# From an EAM potential to DFT in bcc tungsten: what do three averages of the energy difference determine?

**Question**

I have a periodic cell of 128 atoms of bcc W at 2500 K and fixed volume. The nuclei are classical. I sample the mixed potential

$$U_\lambda=U_0+\lambda\,\Delta U,\qquad \Delta U=U_1-U_0,$$

where $U_0$ is an EAM potential and $U_1$ is the DFT energy as a function of the nuclear positions, less a fixed constant that keeps the numbers small. The data below are made up for the exercise and rounded as simulation output would be. Here $g(\lambda)=\langle\Delta U\rangle_\lambda/N$ is the mean energy difference per atom.

| $\lambda$ | $g(\lambda)$ in meV per atom | standard error in meV per atom |
|---|---|---|
| 0 | 60.8 | 0.1 |
| 1/2 | 44.6 | 0.1 |
| 1 | 33.9 | 0.1 |

The three runs are independent. A fourth independent run, at $\lambda=0$, gives a standard deviation of the total $\Delta U$ of 1.05 eV, with standard error 0.02 eV.

I want to describe the difference between the potentials by a constant offset plus a change of stiffness in some of the vibrational coordinates. What are the offset, the stiffness ratio and the number of affected coordinates? What is the free-energy difference, and how do the errors carry through? Could I have skipped the middle run and averaged the endpoints?

---

**Answer**

In your model the three means fix all three parameters in closed form. The free-energy difference comes out far more sharply than the offset. Averaging the endpoints is correct for Gaussian $\Delta U$, and your middle run rules that case out.

## What holds without a vibrational model

Both potentials share the same $N$, $V$, $T$ and masses, so the momentum integrals cancel in the free-energy difference. With $\beta=1/k_BT$ and the integral taken over the configurations of the bcc phase, the configurational free energy is

$$F(\lambda)=-k_BT\ln\int e^{-\beta(U_0+\lambda\Delta U)}\,d\mathbf R .$$

Differentiating once gives $F'(\lambda)=\langle\Delta U\rangle_\lambda$. Differentiating the average again gives

$$\frac{d\langle\Delta U\rangle_\lambda}{d\lambda}=-\beta\left(\langle\Delta U^2\rangle_\lambda-\langle\Delta U\rangle_\lambda^2\right)=-\frac{\mathrm{var}_\lambda(\Delta U)}{k_BT}\le 0 .$$

Write $\Delta f=[F(1)-F(0)]/N$. It is the integral of $g$ from 0 to 1, and $g$ never rises, so

$$g(1)\le\Delta f\le g(0).$$

These are the Gibbs–Bogoliubov bounds. For the underlying means, your readings place $\Delta f$ between 33.9 and 60.8 meV per atom, apart from the sampling errors.

## When the endpoint average is right

Suppose $\Delta U$ is Gaussian in the $\lambda=0$ ensemble, with mean $N\mu$ and variance $Nv$. Going to $\lambda$ multiplies this distribution by $e^{-\beta\lambda\Delta U}$ and renormalises it. Completing the square shows that the variance stays the same and the mean moves linearly:

$$g(\lambda)=\mu-\frac{\lambda v}{k_BT},\qquad \Delta f=\mu-\frac{v}{2k_BT}=\frac{g(0)+g(1)}{2}.$$

The arithmetic mean of the two endpoint averages is then $\Delta f$. Neither endpoint alone is, unless $v=0$.

A straight line must drop equally in both halves. Define

$$a=g(0)-g(\tfrac12),\qquad b=g(\tfrac12)-g(1).$$

Your data give $a=$ 16.2 meV and $b=$ 10.7 meV. Since $a-b=g(0)-2g(\tfrac12)+g(1)$, its standard error is $\sqrt6\,\sigma$, where $\sigma$ is the common standard error of the means. The difference is 5.5 meV with standard error 0.24 meV, so the line is curved.

## The vibrational model

Assume that both potentials are harmonic in the same normal coordinates. Per atom, $m$ of the three coordinates have their stiffness multiplied by $r>0$, and the rest are unchanged. The number $m$ is an average over the cell and need not be an integer. A constant offset $c$ per atom completes the model.

For one affected coordinate with EAM stiffness $k$, the mixed stiffness is $k[1+\lambda(r-1)]$. Equipartition gives $\langle x^2\rangle_\lambda=k_BT/\{k[1+\lambda(r-1)]\}$. Its contribution to $\Delta U$ is $\tfrac12k(r-1)x^2$, hence

$$g(\lambda)=c+\frac{m k_BT}{2}\,\frac{r-1}{1+\lambda(r-1)} .$$

Integration over $\lambda$ yields

$$\Delta f=c+\frac{m k_BT}{2}\ln r .$$

## Inverting the data

The two drops in this model are

$$a=\frac{mk_BT}{2}\,\frac{(r-1)^2}{r+1},\qquad b=\frac{mk_BT}{2}\,\frac{(r-1)^2}{r(r+1)} .$$

Their ratio removes both $m$ and $c$. With $D=a+b=g(0)-g(1)$, for $r\ne1$,

$$r=\frac ab,\qquad m=\frac{2D\,r}{k_BT\,(r-1)^2},\qquad c=g(0)-\frac{D\,r}{r-1}.$$

At your temperature $k_BT=$ 215.4 meV. The results are

- stiffness ratio $r=$ 1.514,
- affected coordinates per atom $m=$ 1.43,
- offset $c=$ -18.4 meV per atom.

The value of $m$ lies below three, as the model requires. The affected coordinates are stiffer in $U_1$ than in $U_0$.

Inserting the parameters into $\Delta f$ gives a form that contains the data directly:

$$\Delta f=g(1)+D\,\phi(r),\qquad \phi(r)=\frac{r\ln r-r+1}{(r-1)^2}.$$

The result is $\Delta f=$ 45.50 meV per atom, inside the bounds. The endpoint average would be 47.35 meV. It is too high because $g$ is convex for $r>1$, so the chord between the endpoints lies above the curve.

The plot below shows your three means with the model's $g(\lambda)$ and this chord, at 2500 K and with $r$, $m$ and $c$ fixed at the values found above. The model curve passes through all three points, while at $\lambda=\tfrac12$ the chord lies 2.75 meV per atom above your reading. The area between the two lines is the excess of the endpoint average over $\Delta f$.

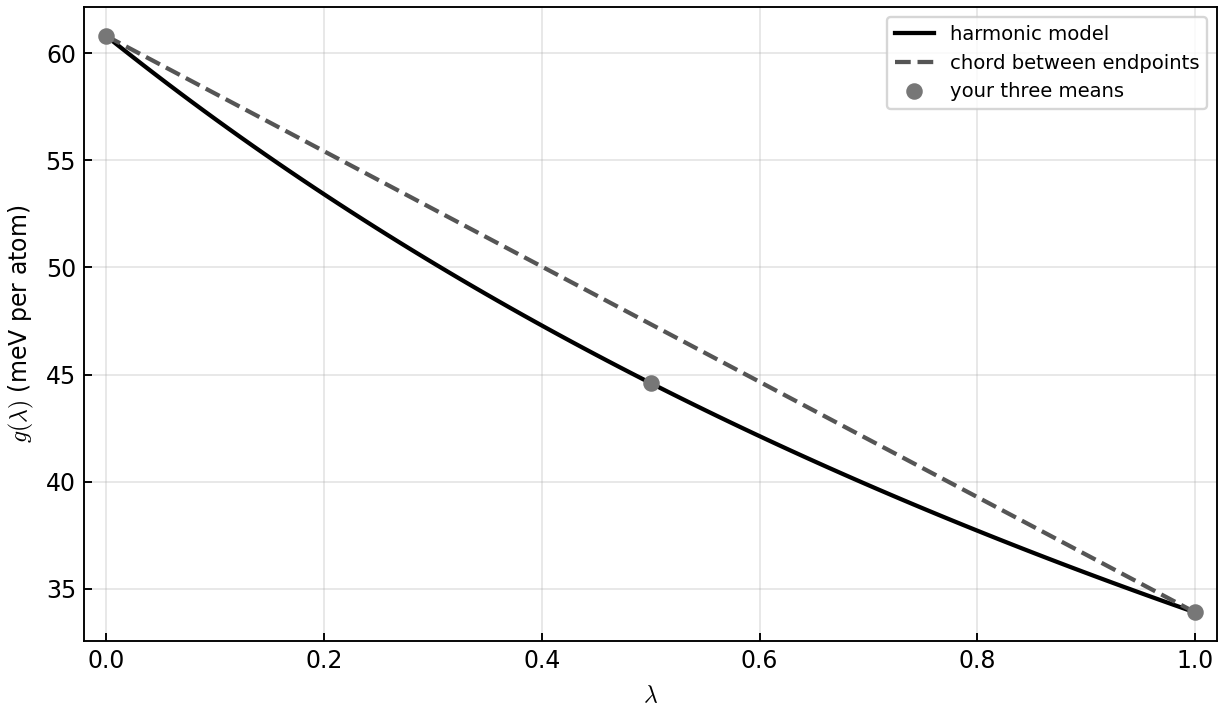

## How the errors carry through

I work to first order in the errors and treat $T$ as known. Write $\delta_0$, $\delta_h$ and $\delta_1$ for the errors of the means at $\lambda=0$, $\tfrac12$ and 1.

**Stiffness ratio.** From $r=a/b$,

$$\delta r=\frac{\delta_0-(1+r)\delta_h+r\delta_1}{b},\qquad \sigma_r=\frac{\sigma}{b}\sqrt{2(1+r+r^2)} .$$

**Number of coordinates.** Taking the logarithm of $m$ gives $\delta m/m=\delta D/D-\frac{r+1}{r(r-1)}\,\delta r$. Since $1/b=(1+r)/D$,

$$\frac{\delta m}{m}=\frac{(1-K)\delta_0+K(1+r)\delta_h-(1+Kr)\delta_1}{D},\qquad K=\frac{(r+1)^2}{r(r-1)} .$$

**Offset.** In terms of the drops, $c=g(0)-a(a+b)/(a-b)$. Differentiation gives

$$\delta c=\frac{2\delta_0-(r+1)^2\delta_h+2r^2\delta_1}{(r-1)^2}.$$

**Free energy.** Here $\phi'=\ln r/(r-1)^2-2\phi/(r-1)$, and

$$\delta(\Delta f)=w_0\delta_0+w_h\delta_h+w_1\delta_1,$$

$$w_0=\phi+(1+r)\phi',\quad w_h=-(1+r)^2\phi',\quad w_1=1-\phi+r(1+r)\phi' .$$

For independent errors the coefficients add in quadrature, each multiplied by $\sigma$:

| quantity | value | standard error |
|---|---|---|
| $r$ | 1.514 | 0.029 |
| $m$ | 1.43 | 0.14 |
| $c$ (meV per atom) | -18.4 | 3.1 |
| $\Delta f$ (meV per atom) | 45.50 | 0.07 |

The standard error of $c$ is more than thirty times that of $\Delta f$. Since $\Delta f$ is the sum of $c$ and the vibrational term $\tfrac12mk_BT\ln r$, the errors of these two terms largely cancel. They must not be added in quadrature as if they were independent.

The formulas show where this comes from. The coefficients of $\delta c$ grow as $(r-1)^{-2}$ when $r\to1$, while the weights for $\Delta f$ stay finite:

$$w_0\to\tfrac16,\qquad w_h\to\tfrac23,\qquad w_1\to\tfrac16 .$$

Those are the weights of Simpson's rule. If $m(r-1)^2$ is held fixed in this limit, $g$ becomes a straight line. A line has two parameters, so it cannot determine three, but its integral is still determined.

For your data the weights are 0.159, 0.684 and 0.157. Simpson's rule applied directly to the three means gives 45.52 meV per atom, which differs from the model's $\Delta f$ by less than the standard error.

A common error $\delta$ in all three means, such as a wrong energy constant, shifts both $c$ and $\Delta f$ by $\delta$ and leaves $r$ and $m$ unchanged.

## Checking with the fluctuation run

The fourth run was not used in the inversion. The model's slope at $\lambda=0$ is $-rD$, so the variance relation predicts

$$\mathrm{std}_0(\Delta U)=\sqrt{N k_BT\,rD}.$$

The factor $N$ appears because $g$ is a mean per atom, while the standard deviation belongs to the whole cell. With $s$ for this prediction, its error follows from $\delta s/s=\tfrac12(\delta D/D+\delta r/r)$:

$$\frac{\delta s}{s}=\frac{1}{2D}\left[\frac{2r+1}{r}\,\delta_0-\frac{(1+r)^2}{r}\,\delta_h+r\,\delta_1\right].$$

The prediction is 1.060 eV with standard error 0.010 eV, against your reading of 1.05 eV with standard error 0.02 eV. The two differ by less than their combined standard error. This tests the initial slope of the curve. It does not test $m$ separately, because $m$ enters the prediction through the product $rD$.

## What to report

Report $\Delta f=$ 45.50 ± 0.07 meV per atom, and add $N\Delta f$ to the EAM free energy of the cell to obtain that of $U_1$. Then restore the constant you subtracted from the DFT energy. Keep the middle run: replacing it by the endpoint average would shift $\Delta f$ by 1.85 meV per atom, more than twenty times its standard error. Quote $r$, $m$ and $c$ as parameters of the harmonic model, together with their correlated errors.